Dear colleague,

If the methyl groups that stop the adsorption of trimethylgallium (TMG) can leave the surface, a GaAs cycle has no plateau at one monolayer: the deposit keeps rising with the length of the dose. I derive here the deposit as a function of dose, two ways to obtain the methyl loss rate from your growth data, and the dose that comes closest to a single complete layer.

## Premises

The results hold under the following five premises.

1. **Sites.** The surface has $n_s$ equivalent, independent sites per unit area, and one Ga atom per site counts as one monolayer. A site is *blocked* if its top Ga atom carries methyl. It is *open* if it exposes arsenic or a Ga atom without methyl. At the start of the dose, $t=0$, every site is open and exposes arsenic.

2. **Adsorption.** During the dose, TMG is an ideal Maxwellian gas of molecular mass $m$, constant pressure $p$ and temperature $T_g$. A molecule that strikes an open site reacts with probability $s$, which is the same on arsenic and on bare gallium and is independent of the substrate temperature. The reaction leaves one Ga atom and blocks that site. Methyl groups shed in the reaction leave at once and block no other site. A blocked site adsorbs nothing.

3. **Methyl loss.** A blocked site loses its methyl cover in a single first-order step of rate $d$ and becomes open. The released methyl does not return.

4. **Gallium balance.** Gallium arrives by the reaction of premise 2 and by no other route. Before the arsenic step it neither desorbs nor moves between sites.

5. **Rest of the cycle.** The purge removes the TMG instantly. The arsenic step removes the remaining methyl, converts all deposited gallium to GaAs and restores the surface of premise 1.

Kinetic theory gives the flux $\Phi$ of molecules onto the surface. Each site receives $\Phi/n_s$ of them per unit time, so an open site adsorbs at the rate

$$a=\frac{s\,\Phi}{n_s},\qquad \Phi=\frac{p}{\sqrt{2\pi m k_BT_g}}. \tag{1}$$

For the methyl loss I take an Arrhenius law with prefactor $\nu$ and barrier $E_d$ at the substrate temperature $T$:

$$d=\nu\,e^{-E_d/k_BT}. \tag{2}$$

Both rates are constant during a dose. Let $N(t)$ be the mean number of Ga atoms deposited per initially open site by a dose of length $t$. By premise 5, $N$ is also the growth per cycle in monolayers. A dot denotes a time derivative, so that the letter $d$ is reserved for the rate.

## The deposit after one dose

Let $\theta$ be the fraction of open sites and $B=1-\theta$ the blocked fraction. Adsorption removes open sites at the rate $a\theta$, and methyl loss creates them at the rate $dB$. With the abbreviation $\lambda=a+d$,

$$\dot\theta=-a\theta+d(1-\theta)=d-\lambda\theta. \tag{3}$$

The difference $\theta-d/\lambda$ therefore has the time derivative $-\lambda(\theta-d/\lambda)$ and decays exponentially. I keep the initial value $\theta_0$ general, because an interrupted dose will need it:

$$\theta(t)=\frac d\lambda+\left(\theta_0-\frac d\lambda\right)e^{-\lambda t}. \tag{4}$$

Each adsorption adds one Ga atom and nothing removes one, so $\dot N=a\theta$ with $N(0)=0$. The constant term of (4) integrates to a term linear in $t$, and the exponential integrates to $(1-e^{-\lambda t})/\lambda$:

$$N(t;\theta_0)=\frac{ad}{\lambda}\,t+\frac a\lambda\left(\theta_0-\frac d\lambda\right)\left(1-e^{-\lambda t}\right). \tag{5}$$

Premise 1 sets $\theta_0=1$, for which $\theta_0-d/\lambda=a/\lambda$. The blocked fraction is then

$$B(t)=\frac a\lambda\left(1-e^{-\lambda t}\right), \tag{6}$$

and the deposit is

$$\boxed{N(t)=\frac{ad}{a+d}\,t+\frac{a^2}{(a+d)^2}\left[1-e^{-(a+d)t}\right].} \tag{7}$$

A second form shows where the overgrowth comes from. Equation (3) is equivalent to $\dot B=a\theta-dB$, so $\dot N=\dot B+dB$. Integrating from the start of the dose gives

$$N(t)=B(t)+d\int_0^t B(t')\,\mathrm{d}t'<1+d\,t. \tag{8}$$

Every deposited Ga atom either still carries methyl, and is counted in the first term, or has lost it, and is counted in the second. The inequality follows from $B<1$.

## Limits and the straight line at long doses

For $d=0$, equation (7) reduces to $N=1-e^{-at}$. This is self-limiting growth, which saturates at one monolayer. For $d>0$, differentiation of (7) gives

$$\dot N=r+\frac{a^2}{\lambda}e^{-\lambda t},\qquad r=\frac{ad}{a+d}. \tag{9}$$

The slope falls steadily from $a$ towards $r$ and stays above $r$, so the curve has no plateau. Since $1/r=1/a+1/d$, each further Ga atom at long times costs one mean wait for adsorption plus one mean wait for methyl loss. The rate $r$ is thus smaller than both $a$ and $d$, and it approaches $d$ when $d\ll a$.

The curve approaches from below the straight line

$$N_{\rm line}(t)=N_0+rt,\qquad N_0=\frac{a^2}{(a+d)^2}, \tag{10}$$

and its distance from that line is $N_0e^{-\lambda t}$. The intercept $N_0$ is less than one, so extrapolating long doses back to $t=0$ does not return a full monolayer.

You can invert the slope and intercept for both rates. Because $\sqrt{N_0}=a/\lambda$ and $1-\sqrt{N_0}=d/\lambda$, dividing $r=ad/\lambda$ by each in turn gives

$$d=\frac{r}{\sqrt{N_0}},\qquad a=\frac{r}{1-\sqrt{N_0}}. \tag{11}$$

By (1) and (2), the $a$ obtained in this way must be proportional to the pressure and the $d$ independent of it. Dose curves at two pressures therefore test the premises.

Raising the pressure at fixed $t$ takes $a\to\infty$ in (7), with the limit $N\to1+d\,t$. The deposit thus saturates with pressure although it does not saturate with time, and the saturated value exceeds one monolayer by $d\,t$. A flat curve of growth against pressure is therefore no proof of one monolayer per cycle.

## Pressure and time are not interchangeable

Define the dimensionless exposure $x=at$, which is proportional to $pt$, and the ratio of rates $\varepsilon=d/a$. Slow methyl desorption means $\varepsilon\ll1$. In these variables

$$\theta=\frac{\varepsilon+e^{-(1+\varepsilon)x}}{1+\varepsilon},\qquad N=\frac{\varepsilon x}{1+\varepsilon}+\frac{1-e^{-(1+\varepsilon)x}}{(1+\varepsilon)^2}, \tag{12}$$

with $\partial N/\partial x=\theta$.

To find how $N$ depends on $\varepsilon$, write (6) as $B=\int_0^x e^{-(1+\varepsilon)y}\,\mathrm{d}y$. Integrate $\partial N/\partial x=1-B$ over the exposure and exchange the order of the two integrations:

$$N=x-\int_0^x(x-y)\,e^{-(1+\varepsilon)y}\,\mathrm{d}y.$$

Differentiation under the integral sign gives, for $x>0$,

$$\frac{\partial N}{\partial\varepsilon}=\int_0^x y\,(x-y)\,e^{-(1+\varepsilon)y}\,\mathrm{d}y>0. \tag{13}$$

Lowering the pressure at fixed $pt$ and fixed temperatures leaves $x$ unchanged and raises $\varepsilon$. Of two doses with equal exposure, the longer and weaker one therefore deposits more gallium. Evaluating the integral (13) at $\varepsilon=0$ gives the first-order effect of methyl loss at fixed exposure:

$$N=1-e^{-x}+\varepsilon\left[x-2+(x+2)e^{-x}\right]+O(\varepsilon^2). \tag{14}$$

## Missing atoms and excess atoms

A mean of one Ga atom per site can hide empty sites that are balanced by multiply filled ones. To separate the two, let $P_n$ be the fraction of sites that have received $n$ Ga atoms, so that $N=\sum_n nP_n$, and write $U=P_0$ for the unreacted fraction.

An unreacted site is open and reacts at the rate $a$, and by premise 4 no site returns to $n=0$. Hence $\dot U=-aU$ and $U=e^{-at}$. The overgrowth $X$, defined as the mean number of Ga atoms beyond the first on a site, is then

$$X=\sum_{n\ge1}(n-1)P_n=N-\left(1-e^{-at}\right). \tag{15}$$

It is the difference between (7) and the self-limiting curve with the same $a$. To first order in $\varepsilon$ it is the term proportional to $\varepsilon$ in (14).

At short times, (7) expands as $N=at-a^2t^2/2+a^2\lambda t^3/6+\dots$, while $1-e^{-at}=at-a^2t^2/2+a^3t^3/6+\dots$. The first two orders cancel and leave

$$X=\frac{a^2d\,t^3}{6}+O(t^4). \tag{16}$$

The three rate factors belong to the three events needed to put a second atom on a site: adsorption, methyl loss and another adsorption. Overgrowth thus begins while unreacted sites remain.

Equation (15) says that the error in thickness is $N-1=X-U$, in which the two faults cancel. As a measure in which they add, I use the mean absolute deviation from one atom per site:

$$M=\sum_{n\ge0}|n-1|\,P_n=U+X=N-1+2e^{-x}. \tag{17}$$

Every site with $n\ne1$ contributes at least one to $|n-1|$, so $M$ is an upper bound on the fraction of wrongly filled sites at the end of the dose. It also bounds the thickness error, since $|X-U|\le X+U$.

## The dose for a prescribed thickness

By (9), $N$ rises strictly from zero and without bound, so each target of $g>0$ monolayers is reached at a single dose $t_g$. Put $u=\lambda t_g=(1+\varepsilon)x$ in (12), set $N=g$, and multiply by $(1+\varepsilon)^2$. This gives $\varepsilon u+1-e^{-u}=g(1+\varepsilon)^2$, or

$$u=u_g+\frac{e^{-u}}{\varepsilon},\qquad u_g=\frac{g(1+\varepsilon)^2-1}{\varepsilon}.$$

The positive quantity $w=u-u_g$ then obeys $we^w=e^{-u_g}/\varepsilon$. The principal branch $W$ of the Lambert function, defined by $W(z)e^{W(z)}=z$, solves this equation:

$$t_g=\frac1\lambda\left[u_g+W\!\left(\frac{e^{-u_g}}{\varepsilon}\right)\right]. \tag{18}$$

For a tolerance $0<\delta<1$, the thickness lies within $\delta$ of one monolayer when $t_{1-\delta}\le t\le t_{1+\delta}$. Inserting $N=1+\delta$ in (8) shows that $t_{1+\delta}>\delta/d$ at every pressure. This window exists for every $\varepsilon>0$, however large, so finding it does not establish that a single layer has formed. At its interior point $t_1$ the two faults are equal, $X=U=e^{-at_1}$.

## The dose that comes closest to one layer

The best dose, in the sense of (17), minimises $M$. From $\partial N/\partial x=\theta$ and (12),

$$\frac{\partial M}{\partial x}=\theta-2e^{-x}=e^{-x}\left[\frac{\varepsilon e^{x}+e^{-\varepsilon x}}{1+\varepsilon}-2\right].$$

The bracket equals $-1$ at $x=0$. Its derivative, $\varepsilon(e^x-e^{-\varepsilon x})/(1+\varepsilon)$, is positive for $x>0$, and the bracket grows without bound. It therefore changes sign once, and $M$ has a single minimum, at the exposure $x_*=at_*$ that solves

$$\varepsilon e^{x_*}+e^{-\varepsilon x_*}=2(1+\varepsilon). \tag{19}$$

At this exposure $\theta=2U$. Half of the open sites are unreacted and half have reopened, so the next molecule to react is as likely to add an excess atom as to fill an empty site.

Multiplying (19) by $e^{-x_*}$ gives $e^{-(1+\varepsilon)x_*}=2(1+\varepsilon)e^{-x_*}-\varepsilon$. Substitution in (12) yields $N=(\varepsilon x_*+1-2e^{-x_*})/(1+\varepsilon)$, and (17) becomes

$$M_*=\frac{\varepsilon}{1+\varepsilon}\left(x_*-1+2e^{-x_*}\right). \tag{20}$$

For slow desorption these expressions simplify. Since $e^{-\varepsilon x_*}$ is positive, (19) implies $x_*<\ln[2(1+\varepsilon)/\varepsilon]$, so $\varepsilon x_*\to0$ as $\varepsilon\to0$. The second term on the left of (19) then tends to one, which forces $\varepsilon e^{x_*}\to1$. Hence, as $\varepsilon\to0$,

$$t_*\simeq\frac1a\ln\frac ad,\qquad M_*\simeq\frac da\left(\ln\frac ad-1\right). \tag{21}$$

The least attainable deviation is set by the ratio of the two rates, and no choice of dose length reduces it further.

By (13) and (17), $M$ increases with $\varepsilon$ at every $x>0$, so its minimum $M_*$ increases with $\varepsilon$ too. It tends to zero as $\varepsilon\to0$. As $\varepsilon\to\infty$, (19) gives $e^{x_*}\to2$ and (20) gives $M_*\to\ln2$. For each tolerance $0<\delta<\ln2$ there is therefore one ratio $\varepsilon_\delta$ at which $M_*=\delta$. Solving (20) for it gives

$$\varepsilon_\delta=\frac{\delta}{x_*-1+2e^{-x_*}-\delta}, \tag{22}$$

and inserting this in (19) leaves one equation for the corresponding $x_*$.

A dose with $M\le\delta$ exists when $d/a\le\varepsilon_\delta$ and does not exist otherwise. At fixed substrate temperature this requires $a\ge d/\varepsilon_\delta$, which by (1) is a lower bound on the pressure. At fixed $a$, with $\nu>\varepsilon_\delta a$, equation (2) turns it into an upper bound on the substrate temperature:

$$T\le T_{\max}=\frac{E_d}{k_B\ln\left[\nu/(\varepsilon_\delta a)\right]}. \tag{23}$$

## An interrupted dose isolates the methyl loss

You can also obtain $d$ without using the intercept. Give two TMG doses, each of length $t$, separated by a pause $\tau$ at the same substrate temperature and with no arsenic supplied. During the pause $a=0$, so no gallium arrives and the blocked fraction decays from $B(t)$ to $B(t)e^{-d\tau}$. The second dose starts with $\theta_0=1-B(t)e^{-d\tau}$.

Equation (5) is linear in $\theta_0$, and by (6) the coefficient of $\theta_0$ is $B(t)$. Thus $N(t;\theta_0)=N(t)-(1-\theta_0)B(t)$, and the two doses together deposit

$$N_2(\tau)=2N(t)-B(t)^2e^{-d\tau}. \tag{24}$$

At $\tau=0$ this equals $N(2t)$, the deposit of one unbroken dose. The pause adds $B(t)^2(1-e^{-d\tau})$ monolayers at unchanged total exposure. A plot of $\ln[N_2(\infty)-N_2(\tau)]$ against $\tau$ is a straight line of slope $-d$, whatever the value of $a$.

## Numerical illustration

Take TMG of molecular mass 114.8 amu at a pressure of 0.02 Pa and a gas temperature of 300 K, with the substrate at 700 K. For a model GaAs surface I assume a site density of 6 × 10¹⁴ cm$^{-2}$, a reaction probability of 0.1, a prefactor of 10¹³ s$^{-1}$ and a methyl loss barrier of 2 eV. These four values are assumed parameters, so the results below belong to the model.

Equation (1) gives a flux of 2.84 × 10¹⁶ cm$^{-2}$ s$^{-1}$ and $a$ = 4.73 s$^{-1}$. Equation (2) gives $d$ = 0.0399 s$^{-1}$. Their ratio is $\varepsilon$ = 0.00842, so methyl loss is more than a hundred times slower than adsorption. Equations (7) and (15) then give the following values per site.

| Dose $t$ (s) | Deposit $N$ | Unreacted $U$ | Overgrowth $X$ |
|---|---|---|---|
| 0.2 | 0.613 | 0.388 | 7.57 × 10⁻⁴ |
| 0.5 | 0.913 | 0.0938 | 0.00651 |
| 1 | 1.015 | 0.00880 | 0.0234 |
| 2 | 1.062 | 7.75 × 10⁻⁵ | 0.0624 |
| 5 | 1.181 | 5.29 × 10⁻¹¹ | 0.181 |

The line (10) has the intercept $N_0$ = 0.983 and the slope $r$ = 0.0395 monolayers per second. By (18), the mean deposit is one monolayer at $t_1$ = 0.850 s. At that dose a fraction 0.0179 of the sites is still empty, and an equal number of excess atoms sits on other sites. For a tolerance $\delta$ = 0.02, the thickness window runs from 0.719 s to 1.07 s.

The root of (19) is $x_*$ = 4.83, which corresponds to $t_*$ = 1.02 s. There the deposit is 1.016 monolayers, and (20) gives $M_*$ = 0.0321. The limiting forms (21) give 1.01 s and 0.0318. Two doses of length $t_*$ deposit 1.064 monolayers when given without a break, and by (24) they deposit 1.382 monolayers when separated by a pause of 10 s.

The plot below shows the deposit (7) and the deviation (17) against the length of a single dose, for $a$ = 4.73 s$^{-1}$ and $d$ = 0.0399 s$^{-1}$. The deposit first follows the self-limiting curve $1-e^{-at}$, then passes one monolayer and joins the line (10); its height above the self-limiting curve is the overgrowth $X$. The deviation $M$ falls as the empty sites fill, reaches its minimum at $t_*$ = 1.02 s and rises again as excess atoms accumulate.

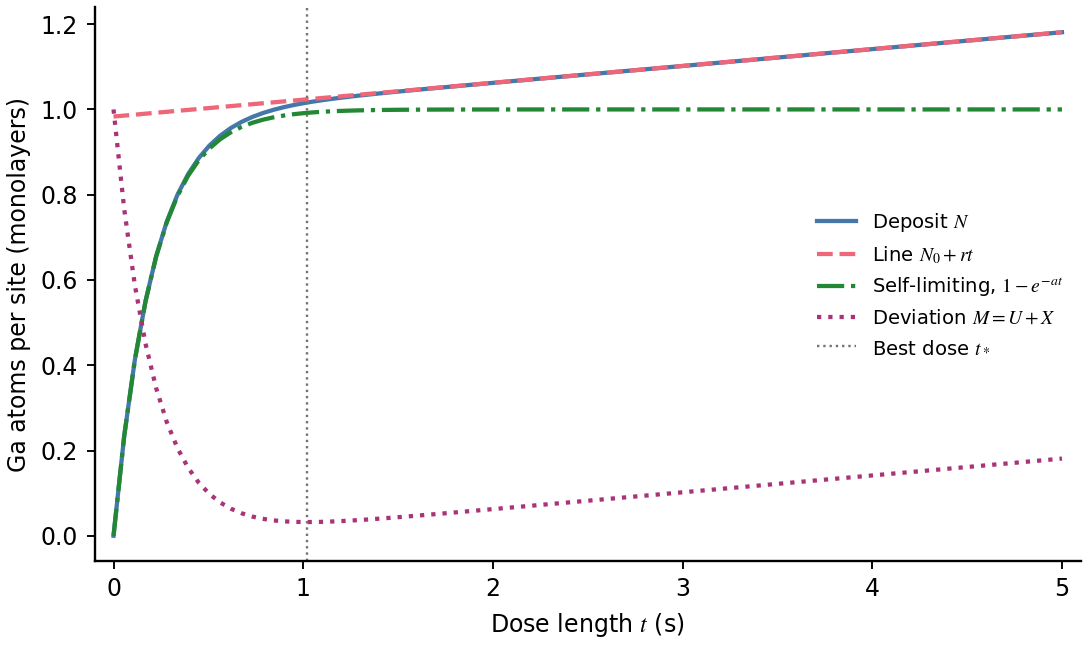

Because $M_*$ exceeds $\delta$, no dose under these conditions meets the tolerance site by site, although every dose in the window meets it in mean thickness. Equations (19) and (22) require the ratio of rates to fall to $\varepsilon_\delta$ = 0.00453. In this model you reach that ratio either by raising the TMG pressure to 0.0372 Pa at the same substrate temperature or, by (23), by cooling the substrate to 687 K at the same pressure.